\section*{Setting and conventions}

I want the peak height and the area that a spectrometer reports for a weak impurity band in a silicon slab, given the true band and the instrument response. I write $\nu$ for the wavenumber (reciprocal wavelength), $\nu_0$ for the band centre and $x=\nu-\nu_0$ for the detuning. I let $x$ run over the whole real line, and integrals without limits are taken over that line. Every width is a full width at half maximum. The Lorentzian of unit area and width $w$ is
\begin{equation}
L_w(x)=\frac{1}{\pi}\,\frac{w/2}{x^2+(w/2)^2},\qquad L_w(0)=\frac{2}{\pi w}.
\label{eq:lor}
\end{equation}

Light crosses the slab, of thickness $\ell$, once and obeys the Beer--Lambert law. Relative to a reference slab without the band, the transmittance is $T=e^{-\tau}$, where $\tau(x)=\alpha(x)\ell$ and $\alpha$ is the absorption coefficient of the band. I call $\tau$ the absorbance. The decadic absorbance is $A=\tau/\ln 10$, so every ratio of heights or areas below holds for $A$ as well. The true band has height $\tau_0$, width $G$ and area $S$:
\begin{equation}
\tau(x)=\frac{\tau_0}{1+(2x/G)^2}=S\,L_G(x),\qquad S=\frac{\pi}{2}\,G\tau_0 .
\label{eq:band}
\end{equation}
I shall also need the integral of its square. The substitution $x=(G/2)\tan\theta$ gives
\begin{equation}
\int\tau^2\,dx=\frac{G\tau_0^2}{2}\int_{-\pi/2}^{\pi/2}\cos^2\theta\,d\theta=\frac{S\tau_0}{2}.
\label{eq:square}
\end{equation}

The instrument is linear in intensity and has the same response $K=L_{G_i}$ at every wavenumber. I take the reference spectrum to be flat. The reported transmittance, absorbance and area are then
\begin{equation}
T_{\rm app}(x)=(K*T)(x)=\int K(x-y)\,T(y)\,dy,\qquad
\tau_{\rm app}=-\ln T_{\rm app},\qquad
S_{\rm app}=\int\tau_{\rm app}\,dx .
\label{eq:inst}
\end{equation}
By a weak band I mean the limit $\tau_0\to0$ at fixed $G$ and $G_i$. The statement to be derived is
\begin{equation}
\frac{\tau_{\rm app}(0)}{\tau_0}=r\,[1+O(\tau_0)],\qquad
r=\frac{G}{G+G_i},\qquad
\frac{S_{\rm app}}{S}=1+O(\tau_0).
\label{eq:result}
\end{equation}
The instrument averages the transmittance, and the logarithm is taken afterwards. Each derivation therefore has two jobs: to evaluate the broadening, and to control the error made in treating the absorbance as the averaged quantity.

\section*{First derivation: convexity and residues in wavenumber}

\subsection*{Bounding the effect of the logarithm}

I define the smoothed absorbance $u=K*\tau$ and bound $\tau_{\rm app}$ on both sides by multiples of it. Since $K$ is non-negative and has unit area, convolution with $K$ is an average over a probability density. The exponential is convex, so Jensen's inequality gives $K*e^{-\tau}\ge e^{-u}$, that is, $\tau_{\rm app}\le u$.

For the lower bound I use $e^{-\tau}\le1-\tau+\tau^2/2$, valid for $\tau\ge0$, together with $\tau^2\le\tau_0\tau$. Averaging with $K$ preserves these inequalities and gives $1-T_{\rm app}\ge u-\tau_0u/2$. Because $-\ln T_{\rm app}\ge1-T_{\rm app}$, I obtain at every detuning
\begin{equation}
\left(1-\frac{\tau_0}{2}\right)u(x)\le\tau_{\rm app}(x)\le u(x).
\label{eq:sandwich}
\end{equation}
The relative error of replacing $\tau_{\rm app}$ by $u$ is thus bounded uniformly in $x$, wings included, and I may integrate the inequality over the whole line.

\subsection*{The convolution}

With the half widths $a=G/2$ and $b=G_i/2$ I have $u=S\,C(x)$, where
\begin{equation}
C(x)=\frac{ab}{\pi^2}\int\frac{dy}{(y^2+a^2)\,[(y-x)^2+b^2]} .
\label{eq:conv}
\end{equation}
For real $x$ the integrand is a rational function of $y$ with poles at $\pm ia$ and $x\pm ib$. It falls as $|y|^{-4}$, so the integral over a large semicircle tends to zero and I can close the contour in the upper half plane. The enclosed poles are $y=ia$ and $y=x+ib$. They are distinct and simple unless $x=0$ and $a=b$ together, a case I set aside for the moment.

I abbreviate $s=a+b$ and $m=a-b$ and factorise
\begin{equation}
(x-ia)^2+b^2=(x-is)(x-im),\qquad
(x+ib)^2+a^2=(x+is)(x-im).
\end{equation}
The residues of the integrand at $ia$ and at $x+ib$ are then, respectively,
\begin{equation}
R_1=\frac{1}{2ia\,(x-is)(x-im)},\qquad
R_2=\frac{1}{2ib\,(x+is)(x-im)} .
\end{equation}
The residue theorem gives $C=(ab/\pi^2)\,2\pi i\,(R_1+R_2)$. Over a common denominator this is
\begin{equation}
C(x)=\frac{1}{\pi}\,\frac{b\,(x+is)+a\,(x-is)}{(x^2+s^2)(x-im)} .
\end{equation}
The numerator equals $sx-is(a-b)=s(x-im)$, so the complex factor cancels:
\begin{equation}
C(x)=\frac{1}{\pi}\,\frac{s}{x^2+s^2}=L_{G+G_i}(x).
\label{eq:sum}
\end{equation}
The integral \eqref{eq:conv} and the expression \eqref{eq:sum} are both continuous in $x$, which extends the equality to the case of coinciding poles.

\subsection*{Height and area}

The smoothed absorbance is a Lorentzian of width $G+G_i$. From \eqref{eq:lor} and \eqref{eq:band} its height is
\begin{equation}
u(0)=\frac{2S}{\pi(G+G_i)}=\frac{G}{G+G_i}\,\tau_0=r\tau_0 .
\end{equation}
For its area I exchange the order of the two integrations, which Tonelli's theorem allows for a non-negative integrand:
\begin{equation}
\int u\,dx=\int\tau(y)\left[\int K(x-y)\,dx\right]dy=S .
\label{eq:tonelli}
\end{equation}
Evaluating \eqref{eq:sandwich} at $x=0$, and separately integrating it, I find
\begin{equation}
r\left(1-\frac{\tau_0}{2}\right)\le\frac{\tau_{\rm app}(0)}{\tau_0}\le r,\qquad
1-\frac{\tau_0}{2}\le\frac{S_{\rm app}}{S}\le1 .
\label{eq:bounds1}
\end{equation}
This proves \eqref{eq:result}.

\section*{Second derivation: the interferogram}

\subsection*{The instrument as a weight in path difference}

I start again from \eqref{eq:lor}--\eqref{eq:inst} and work with the transmittance dip $D=1-e^{-\tau}$, which is even in $x$ and integrable. In an ideal two-beam interferometer with optical path difference $z$, light of wavenumber $\nu$ gives a modulated signal proportional to $\cos 2\pi\nu z$. The reference interferogram minus the sample interferogram is therefore proportional to
\begin{equation}
\int D(x)\cos[2\pi(\nu_0+x)z]\,dx=\hat D(z)\cos 2\pi\nu_0z,\qquad
\hat D(z)=\int D(x)\,e^{-2\pi ixz}\,dx ,
\end{equation}
where the sine term has dropped out because $D$ is even. The second equation fixes my Fourier convention. The band centre sets the carrier, and the band shape sits in the envelope $\hat D$.

I describe the instrument as multiplying this envelope by a weight $W(z)$ and transforming back:
\begin{equation}
D_{\rm app}(x)=\int W(z)\,\hat D(z)\,e^{2\pi ixz}\,dz .
\label{eq:back}
\end{equation}
By the convolution theorem this is the convolution of $D$ with the inverse transform of $W$. To find the weight that belongs to a Lorentzian response, I integrate a two-sided exponential over each half line:
\begin{equation}
\int e^{-\pi w|z|}\,e^{2\pi ixz}\,dz
=\frac{1}{\pi w-2\pi ix}+\frac{1}{\pi w+2\pi ix}
=\frac{2w}{\pi(w^2+4x^2)}=L_w(x).
\label{eq:pair}
\end{equation}
Both members of this pair are continuous and integrable, so Fourier inversion gives $\hat L_w(z)=e^{-\pi w|z|}$. Hence
\begin{equation}
W(z)=e^{-\pi G_i|z|},\qquad \hat\tau(z)=S\,e^{-\pi G|z|}.
\label{eq:envelopes}
\end{equation}
With this weight $D_{\rm app}=K*D=1-T_{\rm app}$, so \eqref{eq:back} describes the instrument of \eqref{eq:inst}.

\subsection*{The height as the integral of the envelope}

Since $0\le\tau-D\le\tau^2/2$, equation \eqref{eq:square} bounds the difference of the two envelopes at every path difference:
\begin{equation}
|\hat D(z)-\hat\tau(z)|\le\frac12\int\tau^2\,dx=\frac{S\tau_0}{4}.
\label{eq:enverr}
\end{equation}
I replace $\hat D$ by $\hat\tau$ in \eqref{eq:back} and call the remainder $E(x)$. The two exponentials in \eqref{eq:envelopes} multiply, so their decay constants add, and \eqref{eq:pair} does the remaining integral:
\begin{equation}
D_{\rm app}(x)=S\int e^{-\pi(G+G_i)|z|}\,e^{2\pi ixz}\,dz+E(x)=S\,L_{G+G_i}(x)+E(x).
\label{eq:dapp}
\end{equation}
The integral of $W$ is $2/(\pi G_i)$, so \eqref{eq:enverr} gives
\begin{equation}
|E(x)|\le\frac{S\tau_0}{4}\,\frac{2}{\pi G_i}=\frac{G}{4G_i}\,\tau_0^2 .
\label{eq:E}
\end{equation}
At $x=0$ the phase factor is one, and the height is the integral of the weighted envelope. The weight shortens the decay length of the envelope from $1/(\pi G)$ to $1/[\pi(G+G_i)]$ without changing its starting value. The integral falls in the ratio of these lengths, and $D_{\rm app}(0)=r\tau_0+O(\tau_0^2)$.

It remains to take the logarithm. By \eqref{eq:dapp} and \eqref{eq:E}, $|D_{\rm app}|\le1/2$ everywhere once $\tau_0$ is small enough. The terms of $-\ln(1-D_{\rm app})$ beyond the first are then bounded by the geometric sum $D_{\rm app}^2/[2(1-|D_{\rm app}|)]$, which gives
\begin{equation}
0\le\tau_{\rm app}-D_{\rm app}\le D_{\rm app}^2 .
\label{eq:log}
\end{equation}
Therefore $\tau_{\rm app}(0)=r\tau_0+O(\tau_0^2)$, the first half of \eqref{eq:result}.

\subsection*{The area as the envelope at zero path difference}

The area of an integrable function is its transform at $z=0$. The transform of $D_{\rm app}$ is $W\hat D$, and $W(0)=1$, so
\begin{equation}
\int D_{\rm app}\,dx=\hat D(0)=\int D\,dx .
\label{eq:eqwidth}
\end{equation}
This conservation of the dip area holds at any band strength. By $D\le\tau$ and \eqref{eq:enverr}, the common value lies between $S(1-\tau_0/4)$ and $S$. To pass from the dip to the absorbance I need the integral of the right side of \eqref{eq:log}. Parseval's theorem and $|W|\le1$ give
\begin{equation}
\int D_{\rm app}^2\,dx=\int|W\hat D|^2\,dz\le\int D^2\,dx\le\frac{S\tau_0}{2}.
\end{equation}
Integrating \eqref{eq:log}, I arrive at
\begin{equation}
1-\frac{\tau_0}{4}\le\frac{S_{\rm app}}{S}\le1+\frac{\tau_0}{2},
\label{eq:bounds2}
\end{equation}
which is the second half of \eqref{eq:result}.

\section*{Numbers for a model nitrogen-pair line}

I place a model line at $\nu_0=963$~cm$^{-1}$ to stand for the nitrogen-pair band, in a slab 5~mm thick. I read the stated resolution of 1~cm$^{-1}$ as the width $G_i$ of a Lorentzian response. I assume a true width $G=3$~cm$^{-1}$ and a peak absorption coefficient of 0.1~cm$^{-1}$. The numbers that follow belong to this model.

The true height is $\tau_0=0.0500$, or 0.0217 in decadic absorbance. To first order the reported band has width 4~cm$^{-1}$ and its height is reduced by the factor $r=0.750$, to a decadic absorbance of 0.0163. The decadic area is 0.102~cm$^{-1}$ before and after broadening. A concentration taken as proportional to the height, with a constant defined for the unbroadened band, comes out 25\,\% too low. One taken as proportional to the whole area is unaffected at this order.

The fractional loss of height is $1-r=G_i/(G+G_i)$. Keeping it at or below $\varepsilon$ requires $G_i\le\varepsilon G/(1-\varepsilon)$, which for a loss of 1\,\% means $G_i\le0.0303$~cm$^{-1}$ for this line. The factor $r$ does not contain $\nu_0$, so it applies equally to an oxygen or a carbon band that meets the same premises. At the same resolution, model bands of assumed widths 6 and 30~cm$^{-1}$ lose 14.3\,\% and 3.23\,\% of their height.

The loss of height $1-r=G_i/(G+G_i)$ sets the resolution a band needs, and I plot it against $G_i$ in the weak-band limit for the true widths $G=3$, 6 and 30~cm$^{-1}$. It grows as $G_i/G$ while the response is much narrower than the band, and bends over as the two widths become comparable. At the stated resolution of 1~cm$^{-1}$ all three bands lose more than 1\,\%, and the model line comes down to that level only at $G_i=0.0303$~cm$^{-1}$.

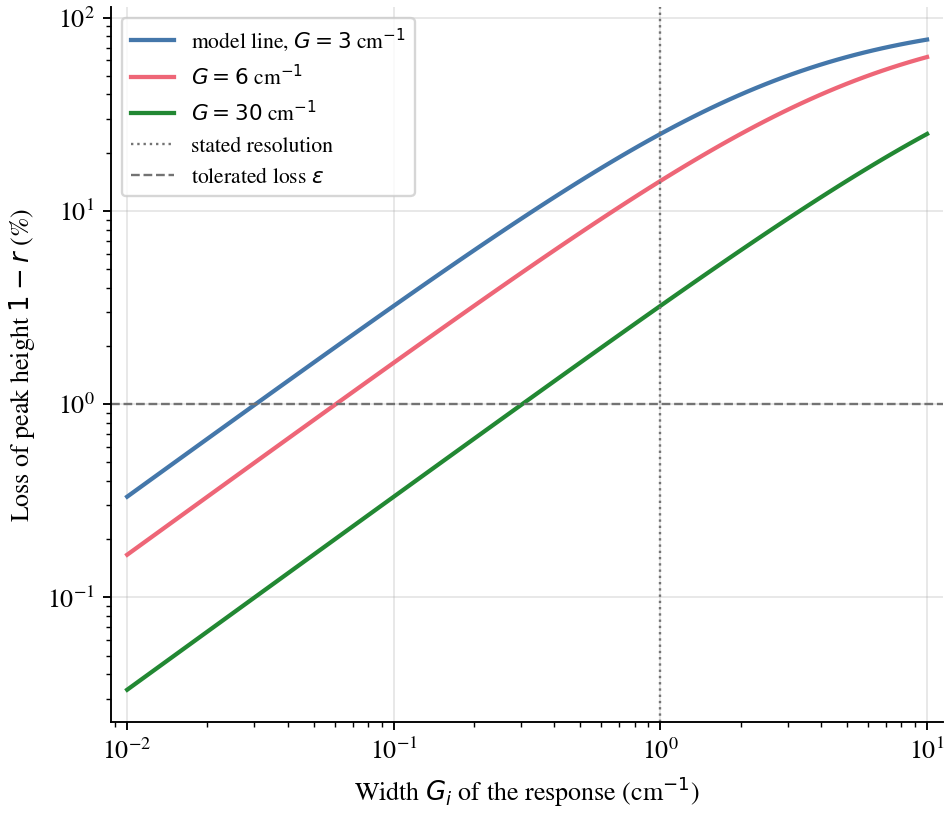

\section*{What each route assumes}

\subsection*{Premises common to both}

Both routes use a single passage through the slab and an instrument that is linear in intensity, with a response that depends on the wavenumber difference alone. Both use a flat reference: for a reference spectrum $B$ the measured ratio is $[K*(BT)]/[K*B]$, and a constant $B$ reduces this to \eqref{eq:inst}.

Both assume a weak band, and I can compute the leading correction. With $q=K*\tau^2$, expansion of the exponential gives $1-T_{\rm app}=u-q/2+O(\tau_0^2u)$. Expansion of the logarithm then gives
\begin{equation}
\tau_{\rm app}=u-\tfrac12\,(q-u^2)+O(\tau_0^2u).
\label{eq:second}
\end{equation}
Equation \eqref{eq:sum} at $x=0$ says that $\int K(y)\,(y^2+a^2)^{-1}dy=1/[a(a+b)]$. Applying $-(2a)^{-1}\partial/\partial a$ and multiplying by $\tau_0^2a^4$, I get
\begin{equation}
q(0)=\tau_0^2\,\frac{a(2a+b)}{2(a+b)^2}=\frac{r(1+r)}{2}\,\tau_0^2 ,
\end{equation}
so that $q(0)-u(0)^2=r(1-r)\tau_0^2/2$. For the area, the unit area of $K$ and \eqref{eq:square} give $\int q\,dx=S\tau_0/2$. The same formula applied to $u$, a Lorentzian of area $S$ and height $r\tau_0$, gives $\int u^2dx=rS\tau_0/2$. Inserting these in \eqref{eq:second}, I find the same leading correction for height and area:
\begin{equation}
\frac{\tau_{\rm app}(0)}{r\tau_0}=1-\frac{1-r}{4}\,\tau_0+O(\tau_0^2),\qquad
\frac{S_{\rm app}}{S}=1-\frac{1-r}{4}\,\tau_0+O(\tau_0^2).
\label{eq:corr}
\end{equation}
It lies within the bounds \eqref{eq:bounds1} and \eqref{eq:bounds2}. For the model line it amounts to 0.312\,\%. Equation \eqref{eq:corr} then gives $\tau_{\rm app}(0)/\tau_0=0.74766$, and numerical integration of \eqref{eq:inst} without any expansion gives 0.74764.

Both routes take the area over the whole line. Integrating the first-order band over the window $|x|\le X$ instead gives
\begin{equation}
\int_{-X}^{X}u\,dx=\frac{2S}{\pi}\arctan\frac{2X}{G+G_i},
\end{equation}
which depends on $G_i$. With $X=20$~cm$^{-1}$ the window holds 93.7\,\% of the area of the broadened model line and 95.2\,\% of that of the true line. By the same integral, the extension of $x$ below $-\nu_0$ assigns a fraction $\pi^{-1}\arctan[(G+G_i)/(2\nu_0)]$ of the broadened area to negative wavenumbers, here 0.0661\,\%.

\subsection*{Premises of the first route}

The first route needs a non-negative response of unit area, both for Jensen's inequality and for averaging the lower bound. It makes no reference to how the spectrum is formed, so it covers any spectrometer that obeys \eqref{eq:inst}. Its relative error bound, $\tau_0/2$, is independent of $G/G_i$.

The Lorentzian shapes enter at the contour integral, where they supply a rational integrand with two poles in the upper half plane. Neither \eqref{eq:sandwich} nor \eqref{eq:tonelli} uses them. The first-order conservation of area therefore holds for any non-negative integrable band of maximum $\tau_0$ and any non-negative response of unit area.

\subsection*{Premises of the second route}

The second route does not use the sign of the response. It needs an integrable response and an integrable weight with $W(0)=1$ and $|W|\le1$. Its error bound \eqref{eq:E} contains $G/G_i$, so it takes the weak-band limit at a fixed, non-zero $G_i$.

The Lorentzian shapes enter as two envelopes that are exponential at every path difference, which presumes a scan of unlimited length. If I set the weight to zero beyond $|z|=Z$, the first-order height becomes
\begin{equation}
S\int_{-Z}^{Z}e^{-\pi(G+G_i)|z|}\,dz=r\tau_0\left[1-e^{-\pi(G+G_i)Z}\right],
\end{equation}
so the factor $r$ requires $\pi(G+G_i)Z\gg1$. Putting $G_i=0$ in this formula describes an unweighted scan of finite length, whose height factor is $1-e^{-\pi GZ}$. For $Z=1$~cm, so that $1/Z$ equals the stated resolution, the model line keeps a fraction 0.99992 of its height, against 0.750 under the Lorentzian response. A stated resolution can thus be inserted for $G_i$ in \eqref{eq:result} on the premise that it is the full width at half maximum of a Lorentzian response.